Quasiparticle lifetime in two dimensions: a wrong attempt and its repair

The attempt in Section 2 is wrong: it loses one of the two logarithms in the decay rate of an electron near the Fermi surface. At each stop, answer before reading on.

1. Premises

Electrons of density n move in a plane, in an isotropic parabolic band of mass m with g = 2g_v spin and valley states. The interaction V(q) = e²/(2κε₀q), in SI units with relative permittivity κ, conserves spin and valley. It is screened in the random phase approximation (RPA), without exchange terms. Define

k_F = √(4πn/g), v_F = ħk_F/m, ε_F = ħ²k_F²/(2m), N₀ = gm/(2πħ²),

a_B = 4πκε₀ħ²/(me²), r_s = 1/(a_B√(πn)).

For a transfer of wave vector q and energy ω, put x = q/(2k_F) and s = ω/(ħv_F q) = ω/(4ε_F x). Then

N₀V = λ/x, with λ = g^(3/2) r_s/4.

Write the Lindhard function as χ₀ = −N₀(R + iI). At T = 0, for ω > 0 and inside the pair continuum |s − x| < 1,

I = [√(1 − (s − x)²) − √(1 − (s + x)²)]/(2x),

R = 1 − √((s + x)² − 1)/(2x),

where the root of a negative number is replaced by zero. Outside the continuum I = 0. The screened interaction W = V/(1 − Vχ₀) has the dimensionless form

w = N₀W = λ/[x + λ(R + iI)].

An electron of wave vector k and energy ξ > 0 above the Fermi level decays by exciting an electron–hole pair. With ξ′ the energy of the state k − q, the golden rule gives the on-shell width Γ = 2|Im Σ| = ħ/τ as

Γ = 2 ∫₀^ξ dω ∫ d²q/(2π)² |W|² N₀I δ(ω − ξ + ξ′).

The delta function is met at two directions of q, and the angular integral equals 2/(ħv_F qD), with D = √(1 + ξ/ε_F − (s + x)²). Therefore

Γ = [1/(πgε_F)] ∫₀^ξ ω J dω, J = ∫ (dx/x) |w|² I/(sD). (1)

The integral J covers the whole continuum, since there (s + x)² = (s − x)² + ω/ε_F < 1 + ξ/ε_F and D is real.

We take |ξ| and k_BT much smaller than both ε_F and λε_F, and write L = ln(ε_F/|ξ|). "Leading logarithm" means that terms in ξ²L are kept and terms in ξ² without L are dropped.

2. The wrong attempt

Choose a fixed x_c much smaller than both 1 and λ. For x < x_c and s < 1,

R = 1, I = s/√(1 − s²), D = √(1 − s²).

Stop and predict: the factor I/(sD) = 1/(1 − s²) diverges at s = 1. Does the integrand of J diverge there too?

It does not. For x ≪ λ the charge drops out of w, leaving |w|² = 1/(1 + I²) = 1 − s². Dynamic screening cancels the divergence, and the integrand is dx/x. The lower limit s = 1 lies at x = ω/(4ε_F), so

(A) the range x < x_c contributes ln(4x_c ε_F/ω) = ln(ε_F/ω) + constant.

The attempt goes on:

(B) for x > x_c the interaction is bounded and the range is finite, so this part adds a constant.

Since ∫₀^ξ ω ln(ε_F/ω) dω = (ξ²/2)(L + 1/2), equation (1) yields

(C) Γ = ξ²L/(2πgε_F) at every r_s. WRONG.

3. The symptom

Stop and predict: hold ω/ξ fixed and lower ξ. If (A) and (B) are true, how do the parts of J from x < 1/2 and x > 1/2 change with L?

The first must rise with slope 1 and the second must level off.

Test this on a model Si inversion layer of zero thickness with g_v = 2, so g = 4, at n = 2 × 10¹² cm⁻². Take an assumed mass of 0.2 electron masses and an assumed oxide permittivity of 4. For Si take the compiled static permittivity 11.7 (Ioffe Institute, room temperature), used here at all temperatures. A sheet at the interface sees the mean of the two, κ = 7.85. The model then has ε_F = 12.0 meV, r_s = 1.92 and λ = 3.84.

Numerical integration of J in (1), with the full R, I and D and with ω = ξ/2, gives:

ξ/ε_F = 0.01: L = 4.61; part x < 1/2: 5.845; part x > 1/2: 2.448

ξ/ε_F = 0.001: L = 6.91; part x < 1/2: 8.174; part x > 1/2: 3.172

ξ/ε_F = 0.0001: L = 9.21; part x < 1/2: 10.480; part x > 1/2: 3.895

Between the last two rows the first part has slope 1.00, as predicted. The second has slope 0.31 instead of zero. The supposed constant grows in proportion to L.

The plot below shows both parts of J against ξ/ε_F for λ = 3.84 and ω = ξ/2, on a logarithmic axis along which L grows to the left. Both follow nearly straight lines. The part x > 1/2 climbs steadily away from the horizontal line, drawn through its value at ξ/ε_F = 0.01, with no sign of the levelling off that (B) requires.

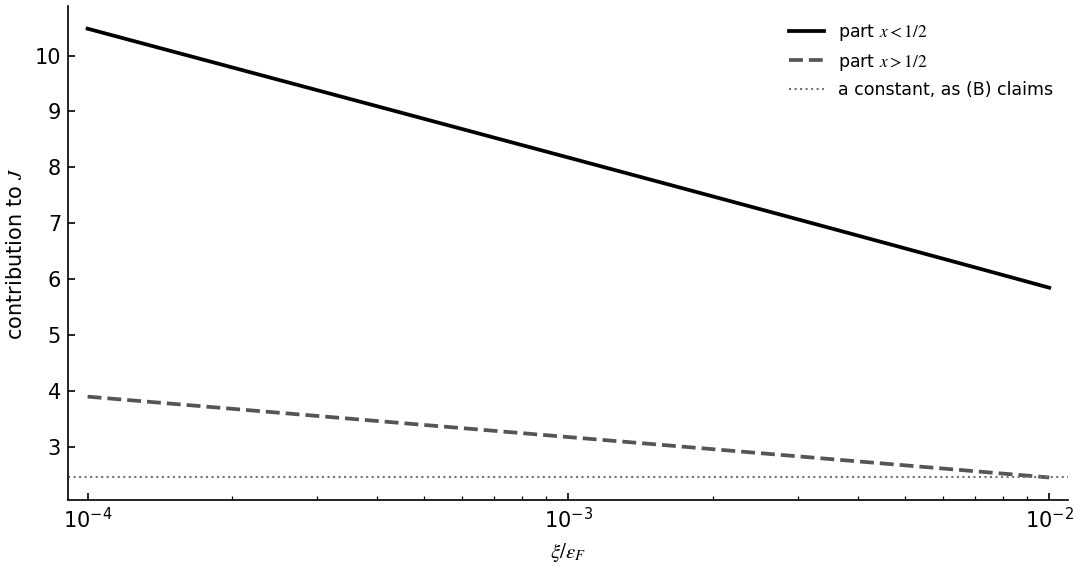

4. The faulty line

Stop and predict: w is bounded at large x. Which other factors in J can grow?

They are I/s and 1/D, and the faulty line is (B). For x > x_c and 1 − x ≫ ξ/ε_F, expansion in s gives

R = 1, I = s/√(1 − x²), D = √(1 − x²), w = λ/(x + λ).

The integrand of J becomes

[λ/(x + λ)]² / [x(1 − x²)]. (2)

Each inverse square root is integrable at x = 1, but their product has a simple pole there. For scattering through an angle θ on the Fermi circle, x = sin(θ/2), so this pole belongs to backscattering, q = 2k_F. Line (B) bounded the interaction and overlooked the phase space.

5. The mended derivation

Stop and predict: does the pole at x = 1 carry the same weight as the one at x = 0?

It carries less. Near x = 1 expression (2) is w_B²/[2(1 − x)], where

w_B = λ/(1 + λ)

is the screened interaction at 2k_F and the 2 comes from the factor 1 + x. The expansion ends at 1 − x of order ξ/ε_F, so the pole contributes w_B²L/2. The remaining strip has a width of order ξ/ε_F. At fixed ω/ξ, both I/s and 1/D are of order √(ε_F/ξ) within it, so it adds a constant. Together with (A),

J = bL + constant, b = 1 + w_B²/2 = 1 + (1/2)[λ/(1 + λ)]². (3)

In the model w_B²/2 = 0.31, which accounts for the stray slope of Section 3. Inserting (3) in (1) gives, to leading logarithm,

Γ = b ξ²/(2πgε_F) · ln(ε_F/|ξ|) at T = 0. (4)

Stop and predict: what replaces ∫₀^ξ ω dω = ξ²/2 at finite temperature?

The ω integral now runs over all real values with the weight n_B(ω) + n_F(ω − ξ), the sum of the Bose and Fermi functions. At T = 0 and ξ < 0 this weight is −1 on ξ < ω < 0, so (4) holds for holes as well. At ξ = 0 it is 1/sinh(ω/k_BT), and

∫ ω dω/sinh(ω/k_BT) = π²(k_BT)²/2.

The energy transfer and the smearing of the Fermi edge are both of order k_BT, so both poles are cut off at distances of order k_BT/ε_F. To leading logarithm,

Γ = b π(k_BT)²/(2gε_F) · ln(ε_F/k_BT) at ξ = 0. (5)

At small r_s, b − 1 ≈ g³r_s²/32 tends to zero and e² drops out. For one valley, g = 2, equations (4) and (5) then become the logarithmic laws

Γ = [ξ²/(4πε_F)] ln(ε_F/|ξ|) and Γ = (π/4)[(k_BT)²/ε_F] ln(ε_F/k_BT).

With two valleys both prefactors are halved at given ε_F, because the number of pair channels doubles while |W|² = 1/N₀² at small q falls by a factor of 4.

6. The size of the error

Stop and predict: does a second valley make the slip larger or smaller at the same r_s?

It makes it larger, since λ = 2r_s for g = 4 against r_s/√2 for g = 2. The model layer has b = 1.31, whereas one valley at the same r_s would give b = 1.17.

The wrong attempt sets b = 1. In the model it misses 24 percent of the leading logarithm and overestimates the lifetime by 31 percent. The model's leading-logarithm lifetimes are:

At T = 0 and ξ = 0.1 meV: wrong 4.14 ns, mended 3.15 ns.

At ξ = 0 and T = 1 K: wrong 0.548 ns, mended 0.416 ns.

Both logarithms grow together, so lowering ξ or T leaves this relative error unchanged. Because w_B < 1, the missed fraction 1 − 1/b stays below 1/3 within the RPA, and it vanishes as r_s → 0.